EQUAL-WIDTH RULE FOR THE FASTEST-RESOLVING LATCH

Result. A latch consists of two identical cross-coupled CMOS inverters whose transistors obey the square law. At the metastable point each inverter has the total transconductance

g = √(kₙkₚ) (VDD − VTn − |VTp|).

If the total gate width per inverter is fixed and both transistor types load the nodes equally per unit width, the resolution time constant τ is least for Wₙ = Wₚ. The ratio of electron to hole mobility does not enter this condition.

Conventions and premises

Subscripts n and p denote the nMOS and pMOS transistor of one inverter. W is gate width, L the common channel length, μ the channel mobility and Cox the common gate capacitance per area. The gain factors are kₙ = μₙCoxWₙ/L and kₚ = μₚCoxWₚ/L. The thresholds satisfy VTn > 0 and VTp < 0, and they do not depend on width. The abbreviation U = VDD − VTn − |VTp| is used throughout, with U > 0.

For input voltage V, the saturation currents are

Iₙ = (kₙ/2)(V − VTn)²,
Iₚ = (kₚ/2)(VDD − V − |VTp|)².

They do not depend on the output voltage. The switching point VM is the voltage at which input and output are equal and Iₙ = Iₚ. Capacitances are constant near VM.

PROBLEM 1. From transconductance to resolution time

Each latch node has capacitance C₀ to fixed potentials, and a capacitance Cc connects the two nodes. Each inverter has total transconductance g at VM. Find the growth law of a small voltage difference between the nodes.

Solution

The difference d = v₁ − v₂ grows as

d(t) = d(0) exp(t/τ), with τ = C/g and C = C₀ + 2Cc.

Proof. Let v₁ and v₂ be the deviations of the node voltages from VM. The inverter that drives node 1 has node 2 as its input. To first order its net output current is −g v₂, and the other inverter supplies −g v₁ to node 2. Current balance gives

C₀ dv₁/dt + Cc d(v₁ − v₂)/dt = −g v₂,
C₀ dv₂/dt + Cc d(v₂ − v₁)/dt = −g v₁.

Subtracting the second equation from the first gives

(C₀ + 2Cc) dd/dt = g d,

whose solution is the stated exponential. Adding the equations gives C₀ ds/dt = −g s for s = v₁ + v₂. The common deviation therefore decays while the difference grows.

The coupling capacitance counts twice because its voltage changes by 2v when the nodes move by +v and −v. At fixed C, the least τ belongs to the greatest g.

PROBLEM 2. Total transconductance at the switching point

Find VM and g for arbitrary positive kₙ and kₚ.

Solution

VM = VTn + U √kₚ/(√kₙ + √kₚ),
g = √(kₙkₚ) U.

Proof. Call the gate overdrives at the switching point xₙ = VM − VTn and xₚ = VDD − VM − |VTp|. Their sum is U. Both transistors conduct, so both overdrives are positive, and equality of the currents reduces to

√kₙ xₙ = √kₚ xₚ.

Together with xₙ + xₚ = U this yields

xₙ = U √kₚ/(√kₙ + √kₚ),
xₚ = U √kₙ/(√kₙ + √kₚ).

The first line gives VM. At VM the output voltage equals the input voltage. The nMOS transistor is saturated because VM > VM − VTn, and the pMOS transistor is saturated because |VTp| > 0. These strict inequalities persist for sufficiently small deviations, so the square-law currents apply around VM.

A rise of the input increases Iₙ at the rate kₙxₙ and decreases Iₚ at the rate kₚxₚ. Both changes pull the output down, so their magnitudes add:

g = kₙxₙ + kₚxₚ
= U (kₙ√kₚ + kₚ√kₙ)/(√kₙ + √kₚ)
= U √(kₙkₚ).

The last step takes the factor √(kₙkₚ) out of the numerator, which leaves √kₙ + √kₚ to cancel.

PROBLEM 3. Division of a fixed total width

The total width W = Wₙ + Wₚ of each inverter is fixed. Each unit of width, of either type, adds the same amount c to the effective node capacitance C of Problem 1. A fixed load CL is also present, so C = cW + CL. Supply, thresholds, channel length and W are held constant, while VM may move. Find the division of width that minimises τ.

Solution

The minimum lies at Wₙ = Wₚ = W/2, with

τmin = 2L(cW + CL)/(Cox U W √(μₙμₚ)).

Proof. Insert the gain factors into the result of Problem 2:

g = (Cox U/L) √(μₙμₚ) √(WₙWₚ).

The mobilities form a prefactor that does not depend on the division. The capacitance C = cW + CL does not depend on it either. Minimising τ = C/g therefore means maximising WₙWₚ. Since Wₙ + Wₚ = W,

WₙWₚ = W²/4 − (Wₙ − Wₚ)²/4.

The greatest value, W²/4, occurs at Wₙ = Wₚ and nowhere else. Then √(WₙWₚ) = W/2, which gives τmin. A change of the mobility ratio moves VM and may change τmin, but it leaves the optimum division in place.

PROBLEM 4. The cost of another width ratio

Let r = Wₚ/Wₙ at the same total width. Find τ relative to τmin. Then apply the result to the sizing that makes kₙ = kₚ, which places VM at VTn + U/2.

Solution

τ/τmin = (1 + r)/(2√r).

For kₙ = kₚ the ratio is r = μₙ/μₚ, and

τ/τmin = (μₙ + μₚ)/(2√(μₙμₚ)).

This is the arithmetic mean of the mobilities divided by their geometric mean.

Proof. With Wₙ = W/(1 + r) and Wₚ = rW/(1 + r),

√(WₙWₚ) = W√r/(1 + r).

At equal widths the same quantity is W/2. All other factors in τ agree, so the ratio of time constants is the inverse ratio of these square roots. Setting μₙWₙ = μₚWₚ gives r = μₙ/μₚ and hence the second formula.

For a small departure from equal widths, write Wₙ = W(1/2 + δ) and Wₚ = W(1/2 − δ). Then

τ/τmin = 1/√(1 − 4δ²) = 1 + 2δ² + terms of order δ⁴.

There is no term linear in δ, as the minimum requires.

The two sizings differ in their switching points. Equal widths give kₙ/kₚ = μₙ/μₚ and therefore

VM = VTn + U/(1 + √(μₙ/μₚ)).

For μₙ > μₚ this lies below VTn + U/2. Equal widths thus trade a centred switching point for the shortest resolution time.

PROBLEM 5. The role of equal capacitance per width

Let the nMOS and pMOS transistors add different capacitances cₙ and cₚ per unit width, and let CL = 0. Find the best division of width.

Solution

The time constant is least when the two types contribute equal capacitances:

cₙWₙ = cₚWₚ, or Wₚ/Wₙ = cₙ/cₚ.

Proof. The time constant is now

τ = L(cₙWₙ + cₚWₚ)/(Cox U √(μₙμₚWₙWₚ)).

The inequality between arithmetic and geometric means gives

cₙWₙ + cₚWₚ ≥ 2√(cₙcₚWₙWₚ),

with equality when cₙWₙ = cₚWₚ. Hence

τ ≥ 2L√(cₙcₚ)/(Cox U √(μₙμₚ)).

The right-hand side does not depend on the widths, so the bound is reached at the stated ratio for any total width. For cₙ = cₚ the condition becomes Wₙ = Wₚ. Here too the mobility ratio is absent from the condition. The equality of the widths comes from the equality of the capacitances per width.

PROBLEM 6. A model germanium CMOS latch

A model germanium CMOS latch has assumed channel mobilities μₙ = 600 cm²/(V s) and μₚ = 250 cm²/(V s). The assumed gate capacitance is Cox = 20 fF/µm², and the assumed thresholds are VTn = 0.3 V and |VTp| = 0.3 V. Both types add an assumed effective capacitance c = 20 fF/µm, and the assumed fixed load is CL = 20 fF. The given supply is VDD = 1.2 V, the channel length is L = 1 µm, and the total width per inverter is W = 10 µm.

Find the fastest division of width. Compare it with the sizing kₙ = kₚ, including the time needed to amplify a small node difference by a factor of 1000 within the linear range.

Solution

The fastest model latch has Wₙ = Wₚ = 5 µm and τ = 94.7 ps. The sizing kₙ = kₚ gives τ = 104 ps, which is longer by 9.73 percent.

Proof. The premises of Problem 3 hold for this model, so equal widths are optimal although the mobilities differ. The available overdrive sum is U = 0.600 V, and the node capacitance is C = cW + CL = 220 fF.

Equal widths give

kₙ = 6 mA/V²,
kₚ = 2.50 mA/V²,
g = √(kₙkₚ) U = 2.32 mA/V,
τ = C/g = 94.7 ps.

For kₙ = kₚ, the widths follow from μₙWₙ = μₚWₚ and Wₙ + Wₚ = W:

Wₙ = Wμₚ/(μₙ + μₚ) = 2.94 µm,
Wₚ = Wμₙ/(μₙ + μₚ) = 7.06 µm,
g = 2.12 mA/V,
τ = C/g = 104 ps.

The capacitance is the same in both cases because the total width is the same. The longer time constant thus comes entirely from the smaller transconductance.

A change of the mobility ratio leaves the optimum division in place, as the plot of τ = C/g against Wₙ shows for μₚ = 125, 250 and 500 cm²/(V s), with W = 10 µm, μₙ = 600 cm²/(V s) and all other parameters of the model held fixed. Each curve has its minimum at Wₙ = W/2 = 5 µm, while the marked sizing kₙ = kₚ moves with μₚ and lies above the minimum of its curve.

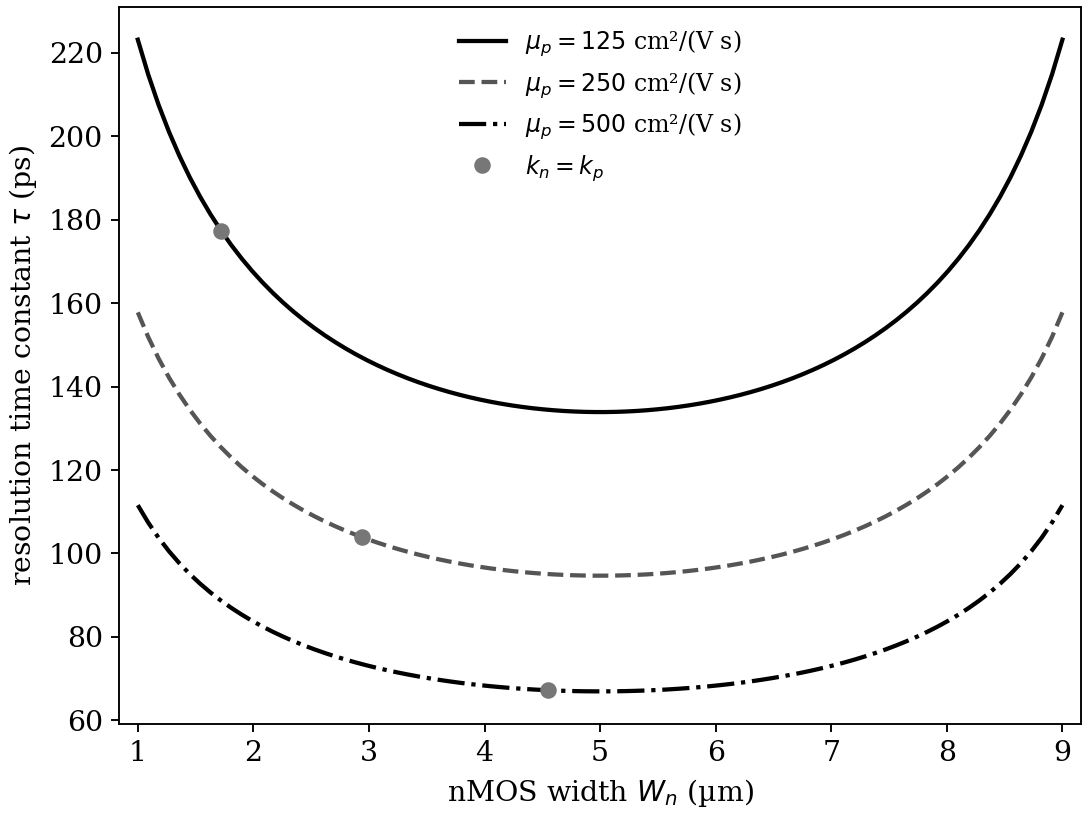

By Problem 1, amplification by a factor A takes t = τ ln A. For A = 1000 this is 654 ps with equal widths and 718 ps with kₙ = kₚ. The equal-width latch saves 63.7 ps.

Its switching point is VM = 0.535 V, whereas the sizing kₙ = kₚ has VM = 0.600 V. The shift of 64.6 mV towards lower voltage accompanies the gain in speed. Interchanging the two mobility values would leave both time constants unchanged, since each depends on the mobilities through their sum and product alone. It would reverse the shift, because it reflects the equal-width VM about VTn + U/2.